\section*{Lipschitz integral and Sommerfeld identity: limits and scaling}

\subsection*{The identities}

Let $J_0$ be the Bessel function of the first kind of order zero. For $\mathrm{Re}\,p>0$ and real $b\ge0$ the Lipschitz integral is
\begin{equation}\label{lip}
\int_0^\infty e^{-pt}J_0(bt)\,dt=\frac{1}{\sqrt{p^2+b^2}},
\end{equation}
with the principal square root. Let $\rho$ and $z\ne0$ be cylindrical coordinates, $R=\sqrt{\rho^2+z^2}$, and let the wave number $k$ have $\mathrm{Re}\,k\ge0$ and $\mathrm{Im}\,k\ge0$. The Sommerfeld identity is
\begin{equation}\label{som}
\frac{e^{ikR}}{R}=\int_0^\infty J_0(q\rho)\,e^{-m|z|}\,\frac{q\,dq}{m},\qquad m=\sqrt{q^2-k^2}.
\end{equation}
The root has $\mathrm{Re}\,m\ge0$, and $m=-i\sqrt{k^2-q^2}$ for real $k$ and $q<k$. With the time factor $e^{-i\omega t}$, these partial waves travel away from the plane $z=0$. At $k=0$, \eqref{som} reduces to \eqref{lip} with $p=|z|$ and $b=\rho$. The identities extend to $p=0$ and $z=0$ for $b>0$ and $\rho>0$; an undamped integral over $J_0$ is understood as the limit of the exponentially damped one.

For real $p$, the product of $p$ and the integral \eqref{lip} is a function of the single ratio $b/p$. The binomial series gives the integral as $p^{-1}(1-b^2/2p^2+\dots)$ for $b\ll p$ and as $b^{-1}(1-p^2/2b^2+\dots)$ for $b\gg p$. The leading terms cross at $b=p$, where each is too large by the factor $\sqrt2$. Likewise $R$ times \eqref{som} is a function of $kR$. For $|k|R\ll1$ the wave is $1/R+ik-k^2R/2+\dots$, and the first correction reaches the size of the static term at $|k|R=1$.

\subsection*{The gate-screened interaction}

A monolayer of MoS$_2$ encapsulated in hBN is modelled, in SI units, by the following premises. The monolayer is a sheet of zero thickness at $z=0$, without free carriers. Its dipole moment per area is $\varepsilon_0\chi\mathbf E_\parallel$, where $\mathbf E_\parallel$ is the local in-plane field and $\chi$ is a length. The hBN is a uniform, isotropic, nonmagnetic dielectric of relative permittivity $\kappa$ that fills $0<|z|<L$. The gates are grounded perfect conductors at $z=\pm L$. Two static elementary charges $e_0$ in the sheet, a distance $\rho$ apart, then have the interaction energy $V=Cv$, with
\begin{equation}\label{v}
v(\rho)=\int_0^\infty\frac{J_0(q\rho)\,dq}{\coth qL+r_0q},\qquad C=\frac{e_0^2}{4\pi\varepsilon_0\kappa},\qquad r_0=\frac{\chi}{2\kappa}.
\end{equation}

The constant $C$ is an energy times a length, and $\rho v$ is the ratio of $V$ to the Coulomb energy $C/\rho$. The three lengths give two independent ratios among
\begin{equation}
x=\frac{\rho}{r_0},\qquad \xi=\frac{\rho}{L},\qquad \lambda=\frac{r_0}{L}=\frac{\xi}{x}.
\end{equation}
The substitution $t=qL$ shows that $Lv$ is a function of $\xi$ and $\lambda$. Multiplying $\rho$, $\chi$ and $L$ by a common factor therefore divides $V$ by that factor.

With the modified Bessel function $K_0$, the interaction is also the sum over modes
\begin{equation}\label{modes}
v=\frac1L\sum_{n=1}^\infty w_nK_0(y_n\xi),\qquad \cot y_n=\lambda y_n,\qquad w_n=\frac{2}{1+\lambda+\lambda^2y_n^2},
\end{equation}
where $(n-1)\pi<y_n\le(n-\tfrac12)\pi$. The first mode defines the range $\ell=L/y_1$. The integral of $V$ over the plane is $2\pi CL$, whatever the value of $r_0$.

\subsection*{The limiting regimes}

\paragraph{No gates.} For $L\to\infty$ at fixed $\rho$ and $r_0$, $v$ tends to $v_\infty=f(x)/r_0$, where
\begin{equation}\label{f}
f(x)=\int_0^\infty\frac{e^{-s}\,ds}{\sqrt{x^2+s^2}}.
\end{equation}
With Euler's constant $\gamma$, the two ends are
\begin{equation}\label{small}
r_0v_\infty=\ln\frac2x-\gamma+x+O(x^2\ln x),\qquad x\ll1,
\end{equation}
\begin{equation}\label{large}
\rho v_\infty=1-\frac1{x^2}+\frac9{x^4}+O(x^{-6}),\qquad x\gg1.
\end{equation}

\paragraph{Distant gates.} For $\lambda\ll1$ and $\xi\ll1$, at any $x$,
\begin{equation}\label{shift}
L(v-v_\infty)=-(1-\lambda)\ln2+\frac{3\zeta(3)}{32}\,\xi^2+O(\lambda^2+\lambda\xi^2+\xi^4),
\end{equation}
where $\zeta$ is the Riemann zeta function. To leading order the gates lower the energy by a constant and leave the force unchanged.

\paragraph{Large separation.} For $\rho\gg\ell$, at any $\lambda$,
\begin{equation}\label{far}
v=\frac{w_1}{L}\sqrt{\frac{\pi\ell}{2\rho}}\;e^{-\rho/\ell}\left[1-\frac{\ell}{8\rho}+O\!\left(\frac{\ell^2}{\rho^2}\right)\right].
\end{equation}
The range has the limits
\begin{equation}\label{range}
\ell=\begin{cases}\dfrac2\pi(L+r_0)\,[1+O(\lambda^3)],&\lambda\ll1,\\[2ex] \sqrt{r_0L}\,\left[1+\dfrac1{6\lambda}+O(\lambda^{-2})\right],&\lambda\gg1.\end{cases}
\end{equation}

\paragraph{Close gates.} For $\lambda\gg1$, at any $\rho>0$,
\begin{equation}\label{close}
v=\frac1{r_0}\left[1-\frac1{3\lambda}+O(\lambda^{-2})\right]K_0\!\left(\frac\rho\ell\right)+\delta,\qquad 0<\delta<\frac{K_0(\pi\xi)}{3\lambda r_0}.
\end{equation}

\paragraph{Unpolarisable sheet.} For $r_0=0$ the interaction is the image series
\begin{equation}\label{images}
v=\sum_{n=-\infty}^\infty\frac{(-1)^n}{\sqrt{\rho^2+4n^2L^2}}.
\end{equation}
If one gate is removed and the dielectric extends to infinity on that side, a single image remains, and the decay becomes algebraic:
\begin{equation}\label{one}
v_{\rm one}=\frac1\rho-\frac1{\sqrt{\rho^2+4L^2}}=\frac{2L^2}{\rho^3}\left[1-\frac3{\xi^2}+O(\xi^{-4})\right],\qquad \xi\gg1.
\end{equation}

\paragraph{Finite frequency.} Take $r_0=0$ and $k=\sqrt\kappa\,\omega/c$, with $\kappa$ independent of frequency. Let $v_k$ be the value at $z=0$ of the solution of $(\nabla^2+k^2)\psi=-4\pi\delta^3(\mathbf r)$ that vanishes on both gates; this is the wave equation of the scalar potential in the Lorenz gauge. Then
\begin{equation}\label{ret}
v_k=\frac2L\sum_{n=1}^\infty K_0(\mu_n\rho),\qquad \mu_n=\sqrt{\frac{(n-\frac12)^2\pi^2}{L^2}-k^2}.
\end{equation}
For real $k$ with $kL<\pi/2$ all $\mu_n$ are positive. For $kL\ll1$ the range is $1/\mu_1=(2L/\pi)(1+2k^2L^2/\pi^2+\dots)$.

\subsection*{Proof of the identities}

Insert $J_0(bt)=(2\pi)^{-1}\int_0^{2\pi}e^{ibt\cos\theta}d\theta$ in \eqref{lip} and take $p>0$. The double integral converges absolutely, so the $t$ integration may be done first. Pairing $\theta$ with $\pi-\theta$ and putting $u=\tan\theta$ gives
\begin{equation}
\frac1{2\pi}\int_0^{2\pi}\frac{d\theta}{p-ib\cos\theta}=\frac2\pi\int_0^\infty\frac{p\,du}{p^2+b^2+p^2u^2}=\frac1{\sqrt{p^2+b^2}}.
\end{equation}
Both sides of \eqref{lip} are analytic for $\mathrm{Re}\,p>0$, so the equality holds in that half-plane.

For \eqref{som}, first take $\mathrm{Im}\,k>0$. The three-dimensional Fourier transform of $e^{ikR}/R$ at wave number $Q$ is
\begin{equation}
\frac{4\pi}{Q}\int_0^\infty e^{ikR}\sin QR\,dR=\frac{4\pi}{Q^2-k^2}=\frac{4\pi}{q_z^2+m^2},
\end{equation}
where $Q^2=q^2+q_z^2$. In the inverse transform, the $q_z$ integral is given by one of the poles $q_z=\pm im$ and equals $2\pi e^{-m|z|}/m$ with $\mathrm{Re}\,m>0$. The angular integration turns $d^2q/(2\pi)^2$ into $J_0(q\rho)\,q\,dq/2\pi$, which yields \eqref{som}.

Now let $k$ approach the positive real axis. Since $\mathrm{Im}(q^2-k^2)<0$, the root $m$ lies in the fourth quadrant and tends to $-i\sqrt{k^2-q^2}$ for $q<k$. The factor $1/|m|$ is bounded by the integrable function $|q^2-(\mathrm{Re}\,k)^2|^{-1/2}$, and the exponential controls large $q$. The limit thus passes under the integral.

For real $k$ the integral splits into a propagating part, $q<k$, and an evanescent part, $q>k$. On the axis, $q\,dq=m\,dm$ gives them as $(e^{ik|z|}-1)/|z|$ and $1/|z|$. In the plane $z=0$ the first is imaginary and the second real, so they are $i\sin(k\rho)/\rho$ and $\cos(k\rho)/\rho$. In both directions the evanescent part supplies the static term for $kR\ll1$ and the propagating part supplies $ik$. In these two directions, for $kR\gg1$, both parts have envelopes of order $1/R$.

Finally, put $k=i\mu$ with $\mu>0$ in \eqref{som} and integrate over all $z$. With $z=\rho\sinh u$ on the left, the result is
\begin{equation}\label{k0}
K_0(\mu\rho)=\int_0^\infty e^{-\mu\rho\cosh u}\,du=\int_0^\infty\frac{J_0(q\rho)\,q\,dq}{q^2+\mu^2},
\end{equation}
which continues analytically to $\mathrm{Re}\,\mu>0$.

\subsection*{Proof of the integral and the mode sum}

An in-plane Fourier component of the potential that solves Laplace's equation and vanishes on the gates is $\phi_q\sinh q(L-|z|)/\sinh qL$. The polarisation of the sheet adds the charge $-\varepsilon_0\chi q^2\phi_q$ to the source $e_0$. Gauss's law across the sheet reads
\begin{equation}
2\varepsilon_0\kappa\,q\coth(qL)\,\phi_q=e_0-\varepsilon_0\chi q^2\phi_q.
\end{equation}
Inverting the transform and multiplying by $e_0$ gives \eqref{v}. The two-dimensional transform of $v$ is therefore $2\pi L\,G(qL)$, with $G(t)=1/(t\coth t+\lambda t^2)$. Since $G(0)=1$, the integral of $V$ over the plane is $2\pi CL$.

The function $G$ is even and meromorphic. At a pole, $g(s)=\sinh t(1-s)$ satisfies $g''=t^2g$, $g(1)=0$ and $g'(0)=\lambda t^2g(0)$. Multiplying by the conjugate of $g$ and integrating by parts gives
\begin{equation}
t^2\left[\int_0^1|g|^2ds+\lambda|g(0)|^2\right]=-\int_0^1|g'|^2ds.
\end{equation}
Hence $t^2<0$, and the poles are $t=\pm iy_n$ with $\cot y_n=\lambda y_n$. Because $\cot y-\lambda y$ decreases between its singularities, each interval stated under \eqref{modes} holds one root. There the derivative of $1/G$ with respect to $t^2$ is $(1+\lambda+\lambda^2y_n^2)/2=1/w_n$. As $G$ tends to zero on a sequence of growing circles that avoid the poles, its Mittag-Leffler expansion is
\begin{equation}\label{ml}
G(t)=\sum_{n=1}^\infty\frac{w_n}{t^2+y_n^2}.
\end{equation}
By \eqref{k0}, each term corresponds to one term of \eqref{modes}. Those terms are positive and integrable over the plane, so the transform may be taken term by term.

\subsection*{Proof of the limits}

\paragraph{No gates.} Set $\coth qL=1$ in \eqref{v} and write $1/(1+r_0q)=\int_0^\infty e^{-s(1+r_0q)}ds$. The $q$ integral is \eqref{lip} with $p=r_0s$ and $b=\rho$, which proves \eqref{f}. For large $x$, expand $(1+s^2/x^2)^{-1/2}$ and use $\int_0^\infty s^je^{-s}ds=j!$. This gives \eqref{large}, and by Taylor's theorem the remainder is bounded by the first omitted term.

For small $x$, integration by parts gives $f=\int_0^\infty e^{-s}\,\mathrm{arsinh}(s/x)\,ds$. Since $\int_0^\infty e^{-s}\ln s\,ds=-\gamma$, this is $\ln(2/x)-\gamma+o(1)$. To find the next term, put $s=x\sinh u$, so that $f=\int_0^\infty e^{-x\sinh u}du$ and
\begin{equation}
xf''+f'+xf=-\int_0^\infty\frac{\partial}{\partial u}\left(e^{-x\sinh u}\cosh u\right)du=1.
\end{equation}
A particular solution is $x-x^3/9+\dots$. The homogeneous solutions are Bessel functions of order zero, of the form $A\ln x+B+O(x^2\ln x)$. The limit just found fixes $A$ and $B$, and \eqref{small} follows.

\paragraph{Distant gates.} Subtracting the integral without gates from \eqref{v} leaves
\begin{equation}\label{split}
v=\frac{f(x)}{r_0}-\frac1L\int_0^\infty\frac{J_0(\xi t)\,(1-\tanh t)\,dt}{(1+\lambda t)(1+\lambda t\tanh t)}.
\end{equation}
The factor multiplying $J_0$ is $1-\tanh t-\lambda t\,\mathrm{sech}^2t+\dots$, and $J_0(\xi t)=1-\xi^2t^2/4+\dots$. The remainders are bounded by powers of $t$ times $e^{-2t}$, so the expansions may be integrated. The series $1-\tanh t=2\sum_{n\ge1}(-1)^{n-1}e^{-2nt}$ and one integration by parts give
\begin{equation}
\int_0^\infty(1-\tanh t)\,dt=\int_0^\infty t\,\mathrm{sech}^2t\,dt=\ln2,\qquad \int_0^\infty t^2(1-\tanh t)\,dt=\frac{3\zeta(3)}8.
\end{equation}
These three moments yield \eqref{shift}.

\paragraph{Large separation and close gates.} Putting $s=\cosh u-1$ in \eqref{k0} and applying Watson's lemma gives
\begin{equation}\label{watson}
K_0(\eta)=e^{-\eta}\int_0^\infty\frac{e^{-\eta s}\,ds}{\sqrt{s(2+s)}}=\sqrt{\frac\pi{2\eta}}\,e^{-\eta}\left[1-\frac1{8\eta}+O(\eta^{-2})\right].
\end{equation}
Since $y_2-y_1>\pi/2$ and $w_n\le w_1$, the higher modes have relative size $O(e^{-\pi\xi/2})$. This proves \eqref{far}.

For small $\lambda$, write the root condition as $y_1=\pi/2-\arctan\lambda y_1$. Then $(1+\lambda)y_1=\pi/2+O(\lambda^3)$. For large $\lambda$, write it as $y_1\tan y_1=1/\lambda$, so that $y_1^2=\lambda^{-1}[1-1/(3\lambda)+O(\lambda^{-2})]$. These two results give \eqref{range}. The second also gives $w_1=\lambda^{-1}[1-1/(3\lambda)+O(\lambda^{-2})]$. For $n\ge2$ we have $y_n>(n-1)\pi$ and $w_n<2/[\lambda\pi(n-1)]^2$. These bounds on the weights sum to $1/(3\lambda^2)$, and $K_0$ decreases, which proves \eqref{close}.

\paragraph{Unpolarisable sheet.} At $r_0=0$ the factor multiplying $J_0$ in \eqref{v} is $\tanh qL$. Insert its exponential series and apply \eqref{lip} with $p=2nL$ to obtain \eqref{images}. With one gate, $2\coth qL$ in Gauss's law becomes $1+\coth qL$, and the factor becomes $1-e^{-2qL}$. Then \eqref{lip} and the binomial series give \eqref{one}.

\paragraph{Finite frequency.} The transform of $\psi$ is proportional to $\sinh m(L-|z|)$, and its slope jumps by $-4\pi$ at $z=0$. Hence
\begin{equation}
v_k=\int_0^\infty J_0(q\rho)\tanh(mL)\,\frac{q\,dq}{m},
\end{equation}
which is \eqref{som} at $z=0$ with the extra factor $\tanh mL$. Now $\tanh(mL)/m=L\,G(mL)$ at $\lambda=0$, so \eqref{ml} and \eqref{k0} give \eqref{ret}.

\subsection*{Crossovers}

\paragraph{Separation.} Define the crossover for each screening mechanism, acting alone, by $\rho v=\tfrac12$. For the sheet, $xf(x)$ rises monotonically from 0 to 1 and passes $\tfrac12$ at $\rho=$ 0.341 $r_0$. For two gates, \eqref{modes} at $\lambda=0$ gives $\rho=$ 0.793 $L$. For one gate, \eqref{one} gives $\rho=2L/\sqrt3$.

\paragraph{The Coulomb window.} For $r_0\ll\rho\ll L$, \eqref{large} and \eqref{shift} give the deficit $1-\rho v\simeq r_0^2/\rho^2+(\rho/L)\ln2$. The first term falls with $\rho$ and the second rises. Their sum is least at $\rho_*$, with
\begin{equation}\label{window}
\rho_*=\left(\frac{2r_0^2L}{\ln2}\right)^{1/3},\qquad 1-\rho_*v(\rho_*)=3\left(\frac{\lambda\ln2}{2}\right)^{2/3}+O(\lambda^{4/3}).
\end{equation}
The error term comes from $9/x^4$ in \eqref{large}. For $\lambda\ll1$ the interaction thus passes from logarithmic to Coulombic to exponential as $\rho$ grows. For $\lambda\gg1$ the window is absent: $\eta K_0(\eta)$ is bounded, so \eqref{close} makes $\rho v=O(\lambda^{-1/2})$ at all separations. The logarithm then passes directly into the exponential near $\rho=\ell$.

\paragraph{Gate distance and permittivity.} The leading ranges $2L/\pi$ and $\sqrt{r_0L}$ are equal at $\lambda=4/\pi^2$. Both $C$ and $\lambda$ are proportional to $1/\kappa$. Large $\kappa$ sends $r_0$ to zero, and $V$ becomes $C$ times \eqref{images}, falling as $1/\kappa$. For $1\le\kappa\ll\chi/2L$, which requires $L\ll\chi/2$, \eqref{close} applies. Its amplitude $C/r_0=e_0^2/(2\pi\varepsilon_0\chi)$ is independent of $\kappa$, which enters at leading order through $\ell\simeq\sqrt{\chi L/2\kappa}$.

\paragraph{Frequency.} Without gates the crossover is $k\rho=1$. Between the gates $v_k$ is real for $kL<\pi/2$, so the term $ik$ is absent. For $kL\ll1$ the exponent is $\mu_1\rho\simeq\pi\rho/2L-k^2L\rho/\pi$, and the static form holds while $k^2L\rho\ll1$. The range diverges as $(\pi/2-kL)^{-1/2}$ when $kL$ approaches $\pi/2$. Beyond that point the branch rule of \eqref{som} gives $\mu_1=-i|\mu_1|$. The expansion \eqref{watson}, continued to imaginary argument, then describes an outgoing wave whose amplitude falls as $\rho^{-1/2}$.

\subsection*{Numbers for the encapsulated monolayer}

Take the assumed model parameters $\kappa=$ 4 and $\chi=$ 8 nm, and gates at $L=$ 10 nm. The results below belong to this model. Its scales are $r_0=$ 1 nm, $\lambda=$ 0.100, $C=$ 360 meV\,nm and $C/r_0=$ 360 meV. As the shortest separation we take the in-plane lattice constant of bulk 2H-MoS$_2$, $a=$ 3.16 \AA{} (compiled value, arXiv:1605.07067).

The sheet crossover lies at 0.341 nm, or 1.08 $a$, and the two-gate crossover at 7.93 nm. The constant term of \eqref{shift} lowers the energy by 22.5 meV. The root $y_1=$ 1.429 gives the range $\ell=$ 6.999 nm, against 7.003 nm from the first line of \eqref{range}. The two leading ranges would cross at $L=$ 2.47 nm.

The table gives energies in meV, with $V$ evaluated from \eqref{split}. In the last column, the first row uses \eqref{small} through $x$ and the second uses \eqref{large} through $x^{-2}$, each with the constant term of \eqref{shift}. The other two rows use \eqref{far}.

\begin{center}
\begin{tabular}{lccccc}
 & $\rho$ (nm) & $C/\rho$ & $Cv_\infty$ & $V$ & limiting form\\ \hline
$a$ & 0.316 & 1140 & 549 & 526 & 548\\
$\rho_*$ & 3.07 & 117 & 109 & 87.0 & 82.4\\
$L$ & 10 & 36.0 & 35.7 & 15.5 & 14.7\\
$2L$ & 20 & 18.0 & 18.0 & 2.64 & 2.61
\end{tabular}
\end{center}

Each limiting form lies within a tenth of $V$. At $\rho_*$ the deficit from the Coulomb law is 0.26, against 0.32 from the leading term of \eqref{window}. To reduce that leading term to 0.05, the gates must move to $L=$ 161 nm, where \eqref{split} gives a deficit of 0.048 at the new $\rho_*$.

The interaction stays below the Coulomb energy at every separation, reduced by the sheet at small $\rho$ and cut off by the gates at large $\rho$, so that the Coulomb window is only a broad maximum of $\rho v$. The figure shows $\rho v$ from \eqref{split} for $r_0=$ 1 nm and $L=$ 10 nm, together with the sheet alone ($L\to\infty$) and the gates alone ($r_0=0$). These two curves pass $\rho v=\tfrac12$ at the crossovers, 0.341 nm and 7.93 nm respectively.

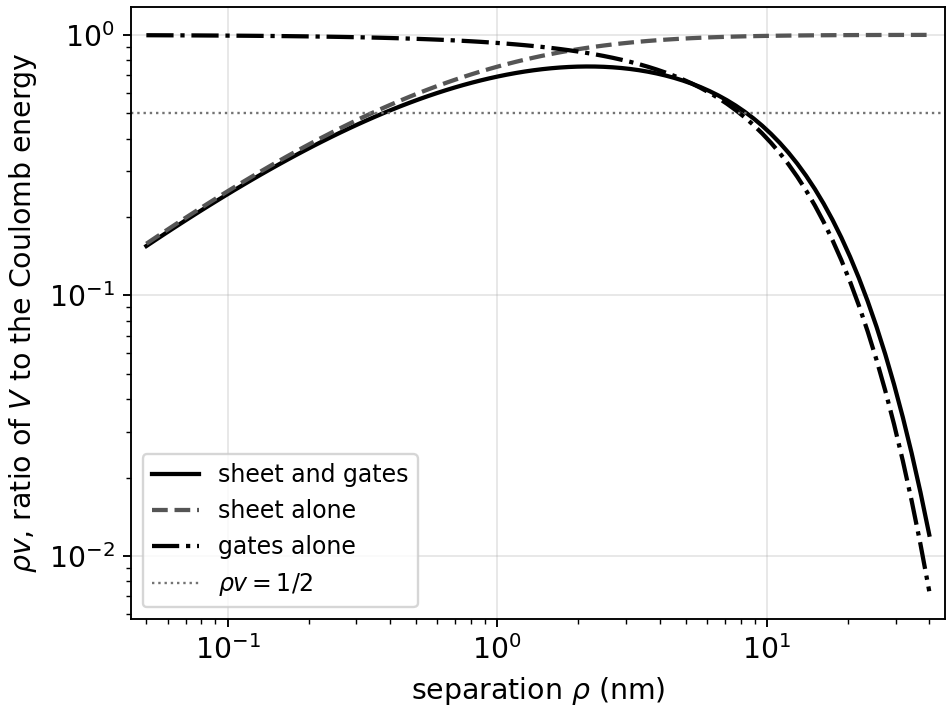

For $\hbar\omega=$ 1 eV, $r_0=0$ and $L=$ 10 nm, the crossover without gates is $1/k=$ 98.7 nm, and $kL=$ 0.101. The range $1/\mu_1$ exceeds its static value by 0.21 percent. At this frequency the first mode begins to propagate at the gate distance $L=\pi/2k=$ 155 nm.